# Time lag of a membrane whose diffusivity depends on concentration

## Question

I have a free-standing sheet of a rubbery polymer, meant as a chip encapsulant, with CO₂ on one side and vacuum on the other. I record the total amount of CO₂ that has come through and extend the late straight line back to the time axis. For a constant diffusivity $D$ the intercept is $L^2/6D$. I want to describe plasticisation by CO₂ with $D=D_0e^{bc}$, $b>0$, and then I cannot solve the transient. Can the intercept still be found? And what does $L^2/(6\times\text{intercept})$ mean in that case?

## Answer

Yes. The intercept needs the steady profile, and the steady profile follows from one integration. For a general $D(c)$ the result is

$$
\theta=\frac{L^2\displaystyle\int_0^{c_1} w\,D(w)\left[\int_w^{c_1}D(s)\,ds\right]dw}{\left[\displaystyle\int_0^{c_1}D(s)\,ds\right]^3}.
$$

This is Frisch's time lag. The derivation below also gives bounds on it, a closed form for your exponential law, and the meaning of the apparent diffusivity.

### Premises and notation

The sheet occupies $0\le x\le L$ with fixed thickness $L$. Transport is one-dimensional, and $c(x,t)$ is the number of dissolved molecules per volume. The flux, counted positive towards larger $x$, obeys Fick's first law

$$J=-D(c)\,\frac{\partial c}{\partial x},$$

where $D$ depends on $c$ alone and is positive and continuously differentiable on $[0,c_1]$. No molecules are created, lost or trapped, so

$$\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial x}.$$

For $t>0$ the faces are held at $c(0,t)=c_1$ and $c(L,t)=0$. The sheet starts empty, in the sense that $\int_0^L c\,dx\to0$ as $t\to0$.

Define the integrated diffusivity and the mean diffusivity by

$$\Phi(c)=\int_0^c D(s)\,ds,\qquad \Phi_1=\Phi(c_1),\qquad D_m=\frac{\Phi_1}{c_1}.$$

By the chain rule $J=-\partial\Phi(c)/\partial x$, and therefore $\partial c/\partial t=\partial^2\Phi(c)/\partial x^2$.

The recorded quantity is the amount per area that has left through the far face,

$$Q(t)=\int_0^t J(L,t')\,dt'.$$

If $Q(t)-J_s(t-\theta)\to0$ as $t\to\infty$, with $J_s$ the steady flux, then $\theta$ is the time lag.

### Step 1: an identity for the amount collected

Integrate the conservation law from $x$ to $L$:

$$J(x,t)=J(L,t)+\int_x^L\frac{\partial c}{\partial t}(x',t)\,dx'.$$

Now integrate over $x$ from $0$ to $L$. The left side becomes

$$\int_0^L J\,dx=\Phi(c(0,t))-\Phi(c(L,t))=\Phi_1.$$

In the double integral on the right, exchange the order of integration. A given $x'$ is reached from all $x$ between $0$ and $x'$, which supplies a factor $x'$. Hence

$$\Phi_1=L\,J(L,t)+\int_0^L x\,\frac{\partial c}{\partial t}\,dx.$$

Integrate over time from a small positive time to $t$, and let the small time go to zero. The initial condition removes the lower limit of the last term, because $0\le\int_0^L x\,c\,dx\le L\int_0^L c\,dx$. The result is

$$Q(t)=\frac{\Phi_1}{L}\,t-\frac1L\int_0^L x\,c(x,t)\,dx. \tag{1}$$

The unknown transient enters through a single weighted integral of the profile.

### Step 2: the steady profile

In the steady state $\Phi(c_s)$ has zero second derivative, so it is linear in $x$. The face values fix the line:

$$\Phi(c_s(x))=\Phi_1\left(1-\frac xL\right),\qquad J_s=\frac{\Phi_1}{L}=\frac{D_mc_1}{L}. \tag{2}$$

Since $D>0$, $\Phi$ is strictly increasing. Equation (2) therefore defines one value $c_s(x)$ at each $x$, and $c_s$ falls strictly from $c_1$ to $0$.

### Step 3: the weighted integral tends to its steady value

The profile $c_s$ is itself a solution with the same face values, and it starts from a concentration that is nowhere below that of the empty sheet. The comparison principle for bounded solutions of this parabolic equation then gives $0\le c\le c_s$.

Set $v=c_s-c\ge0$ and $g=\Phi(c_s)-\Phi(c)$. Because $\Phi(c_s)$ is linear in $x$,

$$\frac{\partial v}{\partial t}=-\frac{\partial^2\Phi(c)}{\partial x^2}=\frac{\partial^2 g}{\partial x^2}.$$

Let $D_{\min}>0$ be the smallest value of $D$ on $[0,c_1]$, so that $g\ge D_{\min}v$. Consider

$$M(t)=\int_0^L\sin\left(\frac{\pi x}{L}\right)v\,dx .$$

Integrate by parts twice. The boundary terms vanish because both the sine and $g$ are zero at the faces:

$$\frac{dM}{dt}=-\frac{\pi^2}{L^2}\int_0^L\sin\left(\frac{\pi x}{L}\right)g\,dx\le-\frac{\pi^2D_{\min}}{L^2}\,M .$$

So $M$ decays to zero at least exponentially.

To pass from the weight $\sin(\pi x/L)$ to the weight $x$, choose any $\delta$ between $0$ and $L$. On $0<x\le L-\delta$ the ratio $x/\sin(\pi x/L)$ is bounded, so this part of $\int x\,v\,dx$ is at most a constant times $M$ and tends to zero. The remaining strip contributes at most $Lc_1\delta$. As $\delta$ can be made as small as desired,

$$\int_0^L x\,c(x,t)\,dx\;\longrightarrow\;\int_0^L x\,c_s(x)\,dx .$$

Inserting this limit in (1) gives a straight line of slope $\Phi_1/L=J_s$. Writing the line as $J_s(t-\theta)$ yields

$$\theta=\frac{1}{\Phi_1}\int_0^L x\,c_s(x)\,dx. \tag{3}$$

### Step 4: remove the profile

Use the concentration $w=c_s(x)$ as the integration variable. From (2),

$$x=\frac{L}{\Phi_1}\,[\Phi_1-\Phi(w)]=\frac{L}{\Phi_1}\int_w^{c_1}D(s)\,ds,\qquad dx=-\frac{L}{\Phi_1}\,D(w)\,dw .$$

As $x$ runs from $0$ to $L$, $w$ runs from $c_1$ to $0$. The minus sign restores the limits to ascending order, and (3) becomes

$$\theta=\frac{L^2}{\Phi_1^3}\int_0^{c_1}w\,D(w)\left[\int_w^{c_1}D(s)\,ds\right]dw,$$

which is the formula stated at the start.

### Check with a constant diffusivity

For constant $D$ the formula gives

$$\theta=\frac{L^2D^2}{D^3c_1^3}\int_0^{c_1}w(c_1-w)\,dw=\frac{L^2}{6D}.$$

The same value follows from the transient, which Fourier series solve in this case:

$$\frac{J(L,t)}{J_s}=1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2Dt/L^2}.$$

By the definition of the lag, $\theta=\int_0^\infty[1-J(L,t)/J_s]\,dt$. Integrate term by term from a small positive time and then let that time go to zero. The integrated series converges uniformly, since its terms are bounded by a multiple of $1/n^2$. Hence

$$\theta=\frac{2L^2}{\pi^2D}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}=\frac{2L^2}{\pi^2D}\cdot\frac{\pi^2}{12}=\frac{L^2}{6D}.$$

### Bounds when $D$ increases with $c$

If $D=\Phi'$ is strictly increasing, $\Phi$ is strictly convex and lies below its chord between $0$ and $c_1$:

$$\Phi(w)<\frac{w}{c_1}\,\Phi_1\qquad(0<w<c_1).$$

Put $w=c_s(x)$ and use (2). The result is $c_s(x)>c_1(1-x/L)$ inside the sheet. Also $c_s(x)<c_1$ for $x>0$. Inserting these two limits in (3), with $\Phi_1=D_mc_1$, gives

$$\frac{1}{D_m}\int_0^Lx\left(1-\frac xL\right)dx<\theta<\frac{1}{D_m}\int_0^Lx\,dx,$$

that is,

$$\boxed{\;\frac{L^2}{6D_m}<\theta<\frac{L^2}{2D_m}\;}$$

This answers your second question. The apparent diffusivity $D_{\rm app}=L^2/(6\theta)$ satisfies

$$\frac{D_m}{3}<D_{\rm app}<D_m .$$

It underestimates the mean diffusivity, by less than a factor of 3. The reason is visible in (3): at a given $D_m$ the steady flux is fixed, but the bulging profile stores more molecules, and $\theta$ grows with the stored amount weighted by $x$.

### The exponential law

Let $D=D_0e^{bc}$ with $b>0$, and set $\beta=bc_1$. Then

$$\Phi(c)=\frac{D_0}{b}\left(e^{bc}-1\right),\qquad D_m=D_0\,\frac{e^\beta-1}{\beta}.$$

With $u=bw$ the numerator integral of the general formula is

$$\int_0^{c_1}wD(w)\,[\Phi_1-\Phi(w)]\,dw=\frac{D_0^2}{b^3}\int_0^\beta u\,e^u\left(e^\beta-e^u\right)du .$$

Integration by parts supplies the two pieces

$$\int_0^\beta ue^u\,du=(\beta-1)e^\beta+1,\qquad \int_0^\beta ue^{2u}\,du=\frac{(2\beta-1)e^{2\beta}+1}{4}.$$

Multiply the first by $e^\beta$ and subtract the second:

$$\int_0^\beta u\,e^u\left(e^\beta-e^u\right)du=\frac{(2\beta-3)e^{2\beta}+4e^\beta-1}{4}.$$

Divide by $\Phi_1^3=D_0^3(e^\beta-1)^3/b^3$. The factors $b^3$ cancel, leaving

$$\theta=\frac{L^2}{D_0}\,\frac{(2\beta-3)e^{2\beta}+4e^\beta-1}{4\,(e^\beta-1)^3}. \tag{4}$$

In terms of the mean diffusivity,

$$\theta=G(\beta)\,\frac{L^2}{D_m},\qquad G(\beta)=\frac{(2\beta-3)e^{2\beta}+4e^\beta-1}{4\beta\,(e^\beta-1)^2}. \tag{5}$$

The function $G$ also has a form that shows its behaviour. Solving (2) for the profile, with $y=x/L$, gives

$$\frac{c_s}{c_1}=\frac1\beta\ln\left[y+(1-y)e^\beta\right],\qquad G(\beta)=\int_0^1 y\,\frac{c_s}{c_1}\,dy .$$

The bracket is the average of $e^{\beta X}$ for a variable $X$ that equals $0$ with weight $y$ and $1$ with weight $1-y$. By Jensen's inequality, $\beta^{-1}\ln\langle e^{\beta X}\rangle$ increases strictly with $\beta$ for $0<y<1$, and so does $G$.

For $\beta\to0$ the profile tends to $1-y$, and $G\to1/6$. For $\beta\to\infty$ it tends to $1$ at every $y<1$, and $G\to1/2$. Both limits may be taken under the integral because the profile stays between $0$ and $1$. Neither constant in the boxed bounds can therefore be improved.

There is a practical consequence. By (2) and (5), $G(\beta)=\theta J_s/(Lc_1)$. If $c_1$ and $L$ are known, the slope and intercept of your line fix $\beta$ uniquely. Then $b=\beta/c_1$, and $D_0$ follows from (4).

### Numerical illustration

Take a model sheet of thickness $L=$ 0.5 mm with an upstream CO₂ concentration $c_1=$ 4 × 10²⁰ cm⁻³. The assumed parameters of the diffusivity law are $D_0=$ 10⁻⁶ cm²/s and $b=$ 5 × 10⁻²¹ cm³. The numbers below belong to this model.

The exponent at the upstream face is $\beta=bc_1=$ 2.00, so $D$ rises by a factor of 7.39 from the downstream face to the upstream face. The other quantities follow in order:

| Quantity | Value |
|---|---|
| Mean diffusivity $D_m$ | 3.19 × 10⁻⁶ cm²/s |
| Steady flux $J_s=D_mc_1/L$ | 2.56 × 10¹⁶ cm⁻² s⁻¹ |
| Factor $G(\beta)$ | 0.255 |
| Lower bound $L^2/6D_m$ | 130 s |
| **Time lag $\theta$** | **199 s** |
| Upper bound $L^2/2D_m$ | 391 s |
| Apparent diffusivity $L^2/6\theta$ | 2.09 × 10⁻⁶ cm²/s |

The lag lies between its bounds. Without plasticisation, with $D=D_0$ throughout, it would be $L^2/6D_0=$ 417 s, so plasticisation shortens it here. Reading the intercept with the constant-diffusivity formula returns 0.655 of the true mean diffusivity, within the derived range from $1/3$ to $1$.

How far does the apparent diffusivity fall below the mean diffusivity as $D$ depends more strongly on concentration? The plot shows $D_{\rm app}/D_m=1/(6G)$ for the exponential law against $\beta$, the only parameter on which this ratio depends. It starts close to 1 at small $\beta$, has fallen to 0.655 at the model sheet's $\beta=$ 2.00, and levels off towards $1/3$ at large $\beta$.

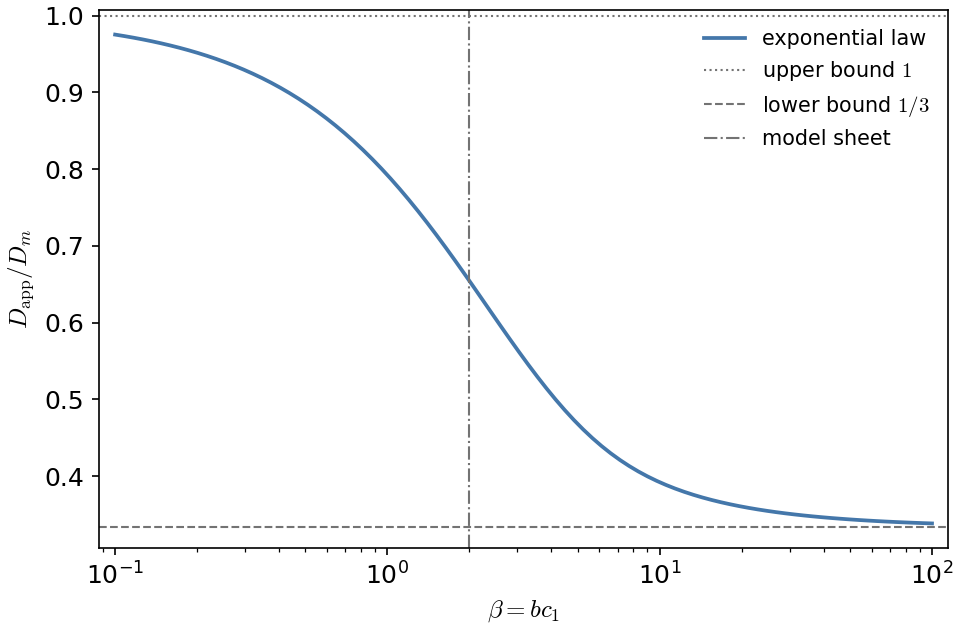

